## Premises and conventions

A Mach-Zehnder modulator splits light between two waveguide arms, shifts the phase of one arm or of both by the Pockels effect, and recombines the light. The derivation rests on these premises.

1. The crystal fills the half-space $x>0$. Light travels along $y$ as $e^{i(\beta y-\omega t)}$, with vacuum wavelength $\lambda$ and $k_0=2\pi/\lambda$. The $z$ axis lies in the surface, points across the electrode gap, and is a threefold symmetry axis of the crystal.
2. Each arm carries one lossless mode polarised along $z$, described by a real scalar amplitude $\psi(x,z)$. The amplitude vanishes at the surface $x=0$ and decays into the crystal. The mode is not degenerate with a mode of another polarisation.
3. The waveguide is a weak increase of permittivity in a substrate whose index for $z$ polarisation is $n$. Results are taken to leading order in this increase.
4. The electrodes have length $L$ and gap $g$. The voltage is uniform along $L$ and constant during the transit of the light.
5. The splitter and combiner are lossless and divide power equally. The arms have the same $n$, $g$ and $L$.

The relative impermeability $\eta$ is the inverse of the relative permittivity tensor $\varepsilon$. The Pockels coefficients are defined by $\Delta\eta_{ij}=\sum_k r_{ijk}E_k$, where $\mathbf E$ is the applied electric field inside the crystal. The abbreviation $r=r_{zzz}$ is used, with $r>0$.

The half-wave voltage $V_\pi$ is the magnitude of the voltage change that takes the output from a maximum to the adjacent minimum.

## Change of permittivity

The applied field of surface electrodes has components along $x$ and $z$. Symmetry decides which of them changes $\eta_{zz}$. Write $\Delta\eta_{zz}=\mathbf v\cdot\mathbf E$, with a fixed vector $\mathbf v$. A rotation $\mathsf R$ by a third of a turn about $z$ maps the crystal onto itself and leaves a $zz$ component unchanged. Hence $\mathbf v\cdot\mathbf E=\mathbf v\cdot\mathsf R\mathbf E=\mathbf v\cdot\mathsf R^2\mathbf E$. The average of the three expressions is

$$
\Delta\eta_{zz}=\mathbf v\cdot\tfrac13\left(1+\mathsf R+\mathsf R^2\right)\mathbf E=v_zE_z=rE_z ,
\tag{1}
$$

because the components of $\mathbf E$ normal to the axis average to zero.

Differentiating $\eta\varepsilon=1$ gives $\delta\varepsilon=-\varepsilon\,\delta\eta\,\varepsilon$ to first order. The threefold axis makes the $xz$ and $yz$ elements of the unperturbed $\varepsilon$ zero, so

$$
\delta\varepsilon_{zz}=-\varepsilon_{zz}^2\,rE_z=-n^4rE_z ,
\tag{2}
$$

where the last step uses premise 3. The applied field can also create elements $\delta\varepsilon_{xz}$ and $\delta\varepsilon_{yz}$. Acting on the mode, they produce polarisation normal to $z$, whose overlap with the $z$-polarised mode is zero. By the non-degeneracy in premise 2, they change $\beta$ at second order in the voltage and drop out of the first-order result.

## Change of the propagation constant

Let $\varepsilon(x,z)$ be the $zz$ permittivity of the undriven waveguide. The mode obeys

$$
\nabla_t^2\psi+k_0^2\varepsilon\,\psi=\beta^2\psi ,
\qquad \nabla_t^2=\partial_x^2+\partial_z^2 .
\tag{3}
$$

With the voltage on, $\psi'$ and $\beta'$ obey the same equation with $\varepsilon+\delta\varepsilon_{zz}$. Multiply the driven equation by $\psi$ and the undriven one by $\psi'$, subtract, and integrate over the cross-section. Green's theorem turns the Laplacian terms into boundary terms, which vanish because both amplitudes are zero at the surface and decay at depth. What remains is

$$
(\beta'^2-\beta^2)\int\psi\psi'\,dA
=k_0^2\int\delta\varepsilon_{zz}\,\psi\psi'\,dA .
\tag{4}
$$

To first order, $\psi'$ may be replaced by $\psi$ and $\beta'^2-\beta^2$ by $2\beta\,\delta\beta$. With the mode average

$$
\langle f\rangle=\frac{\int f\,\psi^2\,dA}{\int\psi^2\,dA},
$$

this gives

$$
\delta\beta=\frac{k_0^2}{2\beta}\,\langle\delta\varepsilon_{zz}\rangle .
\tag{5}
$$

The value of $\beta$ in the denominator follows from two bounds. Decay into the substrate requires $\beta^2>k_0^2n^2$. Multiplying equation (3) by $\psi$ and integrating gives

$$
\beta^2=k_0^2\langle\varepsilon\rangle-\frac{\int|\nabla_t\psi|^2dA}{\int\psi^2dA}<k_0^2\,\varepsilon_{\max}.
$$

Since $\varepsilon_{\max}$ tends to $n^2$ as the waveguide contrast tends to zero, $\beta=k_0n$ to leading order. Equations (2) and (5) then yield

$$
\delta\beta=-\frac{k_0}{2}\,n^3r\,\langle E_z\rangle .
\tag{6}
$$

The power of the index is three: four powers come from inverting the impermeability, and one is removed by $\beta$.

## Electro-optic overlap

A uniform field across the gap would be $V/g$. The overlap factor compares the field averaged over the mode with this value:

$$
G=\frac{g}{V}\,\langle E_z\rangle .
\tag{7}
$$

The field is linear in $V$, so $G$ does not depend on voltage. Inserting equation (7) in equation (6), with $k_0=2\pi/\lambda$, gives the phase change of one driven arm,

$$
\Delta\phi=L\,\delta\beta=-\frac{\pi n^3rG}{\lambda g}\,VL .
\tag{8}
$$

For an explicit value of $G$, model each gap as an isolated gap between thin, half-infinite electrodes on the surface, with a homogeneous isotropic dielectric above. Let the electrode at $z<-g/2$ have potential $V/2$ and the one at $z>g/2$ potential $-V/2$. Let $\kappa^2$ be the ratio of the crystal's permittivity along $z$ to that along $x$, both at the drive frequency. The potential then obeys $\partial_x^2\Phi+\kappa^2\partial_z^2\Phi=0$. It is therefore harmonic in the coordinates $(z,\kappa x)$, and the solution is

$$
\Phi=-\frac{V}{\pi}\,\mathrm{Re}\,\arcsin\zeta,
\qquad \zeta=\frac{2(z+i\kappa x)}{g}.
\tag{9}
$$

The boundary conditions confirm this form:

- **On the electrodes**, $|\zeta|>1$ on the real axis, and $\mathrm{Re}\arcsin\zeta=\pm\pi/2$ gives the required potentials.
- **In the gap**, $\arcsin\zeta$ has a real derivative, so $\partial_x\Phi=0$ at the surface. The mirror-image potential above the surface, with $\kappa=1$, has the same surface values and also zero normal displacement. Both continuity conditions hold.

Differentiation gives

$$
E_z=-\partial_z\Phi=\frac{2}{\pi}\,\frac{V}{g}\,\mathrm{Re}\frac{1}{\sqrt{1-\zeta^2}} .
\tag{10}
$$

Take the mode amplitude $\psi\propto x\,e^{-x^2/2b^2-z^2/2a^2}$, which vanishes at the surface as premise 2 demands. The normalisation integral is

$$
\int_0^\infty x^2e^{-x^2/b^2}dx\int_{-\infty}^{\infty}e^{-z^2/a^2}dz=\frac{\pi ab^3}{4}.
$$

With $s=z/a$ and $t=x/b$, and with the evenness of the field in $z$, equation (7) becomes

$$
G=\frac{16}{\pi^2}\int_0^\infty\!ds\int_0^\infty\!dt\;t^2e^{-s^2-t^2}\,
\mathrm{Re}\frac{1}{\sqrt{w}},
\tag{11}
$$

$$
w=1-\frac{4(as+i\kappa bt)^2}{g^2},
\qquad
\mathrm{Re}\frac1{\sqrt w}=\frac{1}{|w|}\sqrt{\frac{|w|+\mathrm{Re}\,w}{2}} .
$$

The Laplace transform of the Bessel function $J_0$ gives, for $t>0$,

$$
\mathrm{Re}\frac1{\sqrt w}=\int_0^\infty J_0(q)\,\cos\frac{2asq}{g}\;e^{-2\kappa btq/g}\,dq .
$$

The integrals over $s$ and $t$ can then be done in closed form. With $c=\kappa bq/g$, equation (11) reduces to

$$
G=\frac2\pi\int_0^\infty J_0(q)\,e^{-a^2q^2/g^2}\left[(1+2c^2)\,e^{c^2}\,\mathrm{erfc}\,c-\frac{2c}{\sqrt\pi}\right]dq .
$$

The phase law (8) holds for any $G$ defined by equation (7). Equation (11) belongs to this electrode and mode model.

## Interference of the two arms

An input amplitude $A$ gives $A/\sqrt2$ in each arm. The combiner sends the sum of the two arm amplitudes, divided by $\sqrt2$, to the output waveguide. With arm phases $\phi_1$ and $\phi_2$,

$$
A_{\rm out}=\frac A2\left(e^{i\phi_1}+e^{i\phi_2}\right)
=A\,e^{i(\phi_1+\phi_2)/2}\cos\frac{\phi_1-\phi_2}{2},
\tag{12}
$$

$$
\frac{P_{\rm out}}{P_{\rm in}}=\cos^2\frac{\phi_1-\phi_2}{2}.
\tag{13}
$$

Adjacent maxima and minima are separated by a change of $\pi$ in $\phi_1-\phi_2$. A static phase offset moves the starting point and leaves this separation unchanged.

Let $V_1$ and $V_2$ be the signed gap voltages, positive when the field points along $+z$, and let $G_1$ and $G_2$ be the overlaps. By equation (8), the voltage-induced phase difference is

$$
\Delta\phi_1-\Delta\phi_2=-\frac{\pi n^3rL}{\lambda g}\left(G_1V_1-G_2V_2\right).
\tag{14}
$$

## Half-wave voltage-length product

**One driven arm.** Set $V_1=V$, $V_2=0$ and $G_1=G$. Equating the magnitude of equation (14) to $\pi$ gives

$$
\boxed{\,(V_\pi L)_{\rm one}=\frac{\lambda g}{n^3rG}\,}
\tag{15}
$$

**Two arms in push-pull.** Place a signal electrode between the arms and a grounded electrode outside each arm. A signal voltage $V$ then drives the two gaps with opposite field directions, so $V_1=V$ and $V_2=-V$. Equation (14) contains the sum $G_1+G_2$, and therefore

$$
(V_\pi L)_{\rm pp}=\frac{\lambda g}{n^3r(G_1+G_2)} .
\tag{16}
$$

For equal overlaps $G_1=G_2=G$, the phase shifts are equal and opposite, and the product is halved:

$$
\boxed{\,(V_\pi L)_{\rm pp}=\frac{\lambda g}{2n^3rG}\,}
\tag{17}
$$

Here $V$ is the voltage across each gap. If two sources supply $+V$ and $-V$ and the drive is quoted as their difference $V_d=V-(-V)$, the product expressed in $V_d$ is twice that of equation (17), which equals equation (15). A quoted product therefore needs its voltage convention.

The prefactor in equation (12) shows a second difference between the two drives. With one driven arm, the mean phase $(\phi_1+\phi_2)/2$ changes by $\Delta\phi/2$. With equal and opposite shifts it stays constant, so the voltage modulates the real factor $\cos[(\phi_1-\phi_2)/2]$ alone.

## Size of the next order in the field

Consider a homogeneous crystal in the uniform field $E_z=GV/g$, with one driven arm and $V>0$. The definition of $\eta$ gives the index without expansion:

$$
n(E_z)=\left(\frac1{n^2}+rE_z\right)^{-1/2}=\frac{n}{\sqrt{1+u}},
\qquad u=\frac{n^2rGV}{g}.
\tag{18}
$$

The half-wave condition is $k_0L\,[n-n(E_z)]=\pi$. With $\delta=\lambda/(nL)$ it reads $1-(1+u)^{-1/2}=\delta/2$, so that

$$
u=\left(1-\frac\delta2\right)^{-2}-1=\delta+\frac34\delta^2+O(\delta^3).
\tag{19}
$$

The leading term $u=\delta$ is equation (15). The next term raises the half-wave voltage by the relative amount $3\lambda/(4nL)$. In this uniform-field case, the linear law is thus controlled by the ratio of the wavelength in the crystal to the electrode length.

## Numerical illustration

The model has the layout of a titanium-diffused waveguide in bulk lithium niobate, with surface electrodes and a gap of 15 µm. Its material and mode parameters are assumed, so the results are those of the model.

| Quantity | Value | Status |
|---|---:|---|
| Wavelength $\lambda$ | 1550 nm | given |
| Electrode gap $g$ | 15 µm | given |
| Electrode length $L$ | 2 cm | given |
| Index $n$ | 2.2 | assumed |
| Pockels coefficient $r$ | 3 × 10⁻¹¹ m/V | assumed |
| Lateral mode parameter $a$ | 3 µm | assumed |
| Depth mode parameter $b$ | 2 µm | assumed |
| Static anisotropy $\kappa$ | 0.8 | assumed |

Equation (11) gives $G=$ 0.637. Equation (15) then gives, for one driven arm,

$(V_\pi L)_{\rm one}=$ 11.4 V cm, or $V_\pi=$ 5.71 V at the stated length.

The relative second-order correction $3\lambda/(4nL)$ for a uniform field is 2.6 × 10⁻⁵.

With equal and opposite phase shifts in the two arms, equation (17) gives

$(V_\pi L)_{\rm pp}=$ 5.71 V cm, or $V_\pi=$ 2.86 V across each gap.

The electrode gap $g$ is varied in the plot of $V_\pi L$, with $\lambda$, $n$, $r$, $a=$ 3 µm, $b=$ 2 µm and $\kappa$ held at the values in the table and $G$ recalculated at each gap. For wide gaps the product for one driven arm follows the straight line for $G=2/\pi$, the value that equation (10) gives at the surface in the middle of the gap. For narrow gaps it lies above this line, because the overlap falls and offsets part of the benefit of a smaller gap; push-pull drive halves the product throughout.

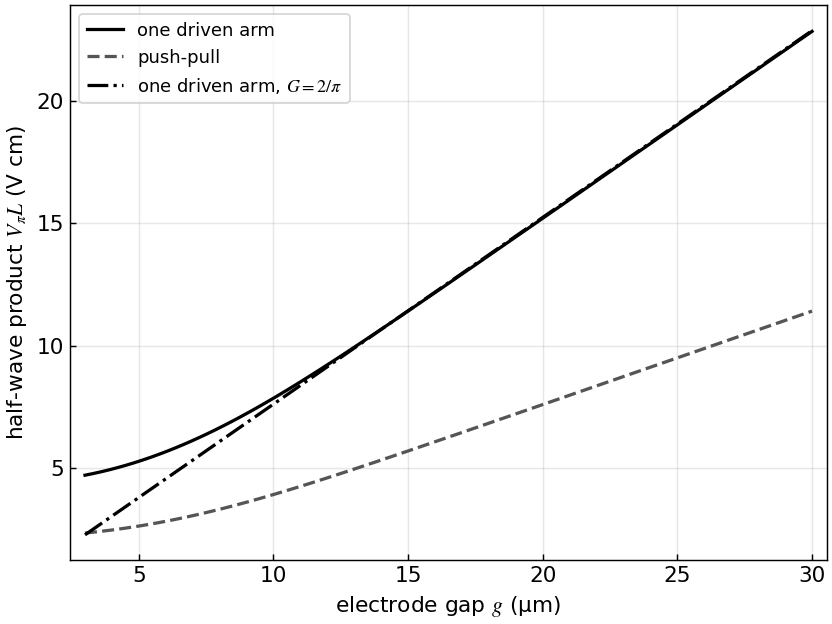

